# Low-barrier patch with spreading resistance: Lambert solution and double bump

## Premises and conventions

I treat a metal contact on n-type silicon. Forward bias is positive, with the metal positive against the semiconductor, and forward current is positive. I write $b=q/(kT)$ with $q>0$ and give barrier heights in volts. $W(z)$ is the Lambert function, defined by $W e^{W}=z$, and for $z\ge 0$ I take its real, non-negative value.

1. A disc of radius $a$ (the patch, current $I_p$) has the barrier $\phi_p$. The rest of a disc contact of radius $a_h$ (the background, current $I_h$) has the higher barrier $\phi_h$.
2. Each region obeys the thermionic diode law with ideality 1. The temperature is uniform, and the barriers do not depend on bias. The saturation currents are therefore constants:
$$I_s=A^*T^2\pi a^2e^{-b\phi_p},\qquad I_0=A^*T^2\pi(a_h^2-a^2)e^{-b\phi_h}.$$
3. The bulk is an ohmic half-space of resistivity $\rho$ with a distant ohmic return contact.
4. Each region has one junction voltage. For the bulk drops I give each current the density profile of an equipotential disc, of radius $a$ for $I_p$ and $a_h$ for $I_h$. Where a drop varies across a region, I replace it by its average weighted with that region's current density.

## The resistances

A point current $I$ entering the insulated surface of the half-space produces the potential $\rho I/(2\pi r)$ at distance $r$. By Weber's solution, a disc of radius $a$ is an equipotential when its current density is
$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}} .$$
Its potential can then be evaluated at the centre. With $r=at$,
$$U=\int_0^a\frac{\rho\,j(r)}{2\pi r}\,2\pi r\,dr=\frac{\rho I}{2\pi a}\int_0^1\frac{dt}{\sqrt{1-t^2}}=\frac{\rho I}{4a}.$$

The two currents share the same bulk, so I also need their mutual resistance. The background current puts the whole disc of radius $a_h$, patch included, at $R_cI_h$ with
$$R_c=\frac{\rho}{4a_h}.$$
The point-source potential is symmetric in source and observer. The patch current therefore raises the weighted mean potential of the background by $R_cI_p$. With $I=I_p+I_h$ the two bulk drops are
$$U_h=R_cI_p+R_cI_h=R_cI,$$
$$U_p=\frac{\rho}{4a}I_p+R_cI_h=R_cI+RI_p,\qquad R=\frac{\rho}{4}\left(\frac1a-\frac1{a_h}\right).$$

So $R_c$ is common to both regions, and $R$ belongs to the patch alone. Let $V_t$ be the terminal voltage and $V=V_t-R_cI$ the voltage left after the common drop. Then
$$I_p=I_s\left[e^{b(V-RI_p)}-1\right],\qquad I_h=I_0\left[e^{bV}-1\right].$$

## Solving for the patch current

The patch law can be inverted for the voltage:
$$V=RI_p+\frac1b\ln\left(1+\frac{I_p}{I_s}\right).$$
The right side rises strictly from $-\infty$ to $+\infty$ as $I_p$ runs from $-I_s$ to $+\infty$. Each $V$ therefore has exactly one current.

To find it, I set $y_p=I_p+I_s$, which is the forward part of the current. Substituting $I_p=y_p-I_s$ gives
$$y_p=I_s e^{b(V+I_sR)}e^{-bRy_p}.$$
I multiply by $bR\,e^{bRy_p}$:
$$(bRy_p)\,e^{bRy_p}=bRI_s\,e^{b(V+I_sR)}.$$
This is the defining equation of $W$. With $w=bRy_p$,
$$\boxed{I_p=\frac{1}{bR}\,W\!\left(bRI_s\,e^{b(V+I_sR)}\right)-I_s}$$

For $R\to0$, $W(z)\to z$ to first order, and the expression returns $I_s(e^{bV}-1)$.

## Where the exponential bends over

The logarithm of the defining equation is $w+\ln w=\ln(bRI_s)+b(V+I_sR)$. Differentiating with respect to $V$ gives
$$\frac{dw}{dV}=\frac{bw}{1+w},\qquad \frac{d\ln y_p}{dV}=\frac{b}{1+w},\qquad \frac{dI_p}{dV}=\frac1R\,\frac{w}{1+w}.$$

For $w\to0$ the logarithmic slope is $b$, the exponential law. For $w\to\infty$ the conductance tends to $1/R$, the resistive law. I define the bend as the point where the logarithmic slope has dropped to $b/2$. That is $w=1$, so
$$I_{\rm bend}=\frac1{bR}-I_s,\qquad V_{\rm bend}=\frac{1-\ln(bRI_s)}{b}-RI_s .$$
When $bRI_s\ll1$, the bend current is $1/(bR)$ to leading order: the resistive drop there equals one thermal voltage $kT/q$.

A second differentiation gives
$$\frac{d^2\ln y_p}{dV^2}=-\frac{b^2w}{(1+w)^3}<0 .$$
The patch alone therefore bends downward throughout on a logarithmic scale. A second bump needs the background.

## Where the background overtakes

The forward part of the background current is $y_h=I_h+I_0=I_0e^{bV}$. Dividing it by $y_p=I_se^{bV}e^{-bRI_p}$ gives
$$\frac{y_h}{y_p}=e^{bRI_p-L},\qquad L=\ln\frac{I_s}{I_0}=b(\phi_h-\phi_p)-\ln\frac{a_h^2-a^2}{a^2}.$$

If $R$ were zero, this ratio would stay at $e^{-L}$, and for $L>0$ the background would never overtake. With $R>0$ the ratio grows with $V$, because $I_p$ does. The two forward parts become equal at
$$I_p=I_x=\frac{L}{bR}.$$
The inverted patch law then gives the crossing voltage:
$$V_x=\frac1b\left[L+\ln\left(1+\frac{L}{bRI_s}\right)\right].$$
The Lambert variable at this point is $w_x=bR(I_x+I_s)=L+bRI_s$.

## Upward curvature at the crossing

Let $S=y_p+y_h$, which differs from $I$ by the constant $I_s+I_0$. From $dw/dV$ I get
$$S'=b\left[\frac{y_p}{1+w}+y_h\right],\qquad S''=b^2\left[\frac{y_p}{(1+w)^3}+y_h\right].$$
At the crossing $y_p=y_h=S/2$. I insert this in $(\ln S)''=S''/S-(S'/S)^2$ and abbreviate $s=1/(1+w_x)$:
$$\frac{(\ln S)''}{b^2}=\frac{1+s^3}{2}-\frac{(1+s)^2}{4}=\frac{(1-s^2)(1-2s)}{4}=\frac{w_x(w_x+2)(w_x-1)}{4(1+w_x)^3}.$$

For $w_x>0$ the sign is that of $w_x-1$. The curve of $\ln S$ against $V$ bends upward at the crossing if and only if the patch has already passed its own bend:
$$L+bRI_s>1 .$$
Since $bRI_s>0$, it is sufficient that
$$b(\phi_h-\phi_p)>1+\ln\frac{a_h^2-a^2}{a^2}.$$

## The second bend and the terminal curve

The common drop gives $V_t=V+R_cI$, hence $dV_t/dV=1+R_c\,dI/dV>0$. The normalised logarithmic slope at the terminals is
$$m=\frac1b\frac{d\ln I}{dV_t}=\frac{D}{I\,(1+bR_cD)},\qquad D=\frac1b\frac{dI}{dV}=\frac{1}{bR}\frac{w}{1+w}+I_0e^{bV}.$$
In forward bias $m<1/(bR_cI)$, which tends to zero as $I$ grows. The common resistance therefore bends the curve over a final time.

A double bump means that $m$ falls, rises and falls again. The upward curvature derived above is that of $\ln S$ against $V$, whereas $m$ is the slope of $\ln I$ against $V_t$. I therefore test the rise on $m$ directly.

## Illustration: a patch on lightly doped n-Si

I take a model contact at 300 K with donor density 10¹⁵ cm$^{-3}$, patch radius 5 µm and contact radius 500 µm. The donors are taken as fully ionised, and electrons carry the bulk current. The assumed parameters are:

- electron mobility 1400 cm² V⁻¹ s⁻¹;
- Richardson constant $A^*$ = 100 A cm⁻² K⁻²;
- barriers $\phi_p$ = 0.50 V and $\phi_h$ = 0.85 V.

The results below belong to this model.

With $\rho=1/(qN\mu)$ the resistivity is 4.46 Ω cm. This gives $R$ = 2210 Ω and $R_c$ = 22.3 Ω. The saturation currents are $I_s$ = 2.82 × 10⁻⁸ A and $I_0$ = 3.71 × 10⁻¹⁰ A.

**Bend of the patch.** The scale $1/(bR)$ is 11.7 µA. The bend lies at $I_p$ = 11.7 µA and $V$ = 0.182 V.

**Crossing.** Here $L$ = 4.33 and $w_x$ = 4.33, so the condition $w_x>1$ is met. The forward parts are equal at $I_p$ = 50.7 µA and $V$ = 0.306 V.

Four points follow the terminal curve:

| $V$ (V) | $V_t$ (V) | $I_p$ (µA) | $I_h$ (µA) | $m$ |
|---|---|---|---|---|
| 0.10 | 0.100 | 1.19 | 0.0174 | 0.928 |
| 0.24 | 0.241 | 27.9 | 4.00 | 0.380 |
| 0.34 | 0.346 | 63.6 | 191 | 0.673 |
| 0.40 | 0.445 | 87.1 | 1950 | 0.358 |

In the first two rows the patch carries the larger current; in the last two the background does. The slope $m$ is continuous. Its value in the second row is below both neighbours, so $m$ has a local minimum between the first and third voltages. Its value in the third row is above both neighbours, so $m$ has a local maximum between the second and fourth. The logarithmic current–voltage curve of this model contact therefore bends over, steepens and bends over again: the patch resistance $R$ makes the first bump, and the common resistance $R_c$ closes the second.

The total current follows the patch through the first bend, steepens as the background overtakes, and then bends over again with the background. The curves show $I$, $I_p$ and $I_h$ on a logarithmic scale against the terminal voltage $V_t$, with the temperature fixed at 300 K, the radii at 5 µm and 500 µm, and the barriers at 0.50 V and 0.85 V.

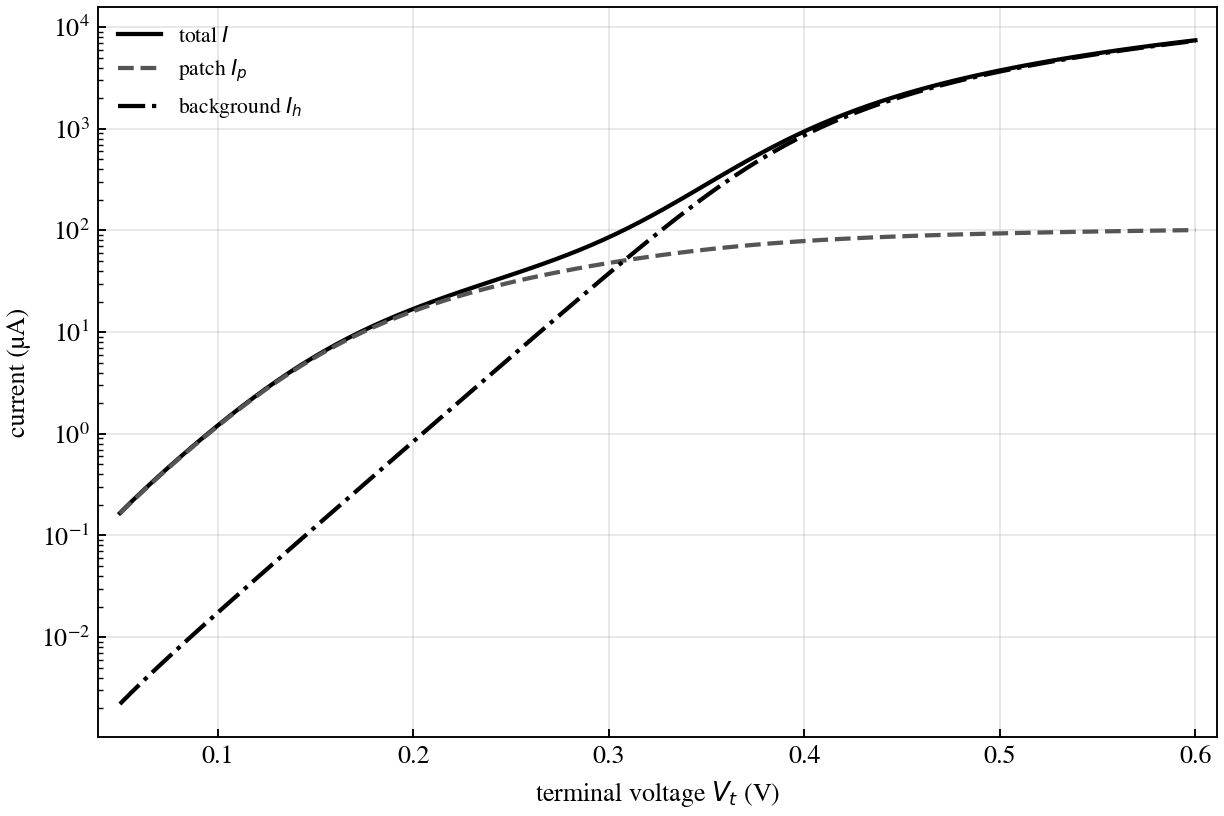

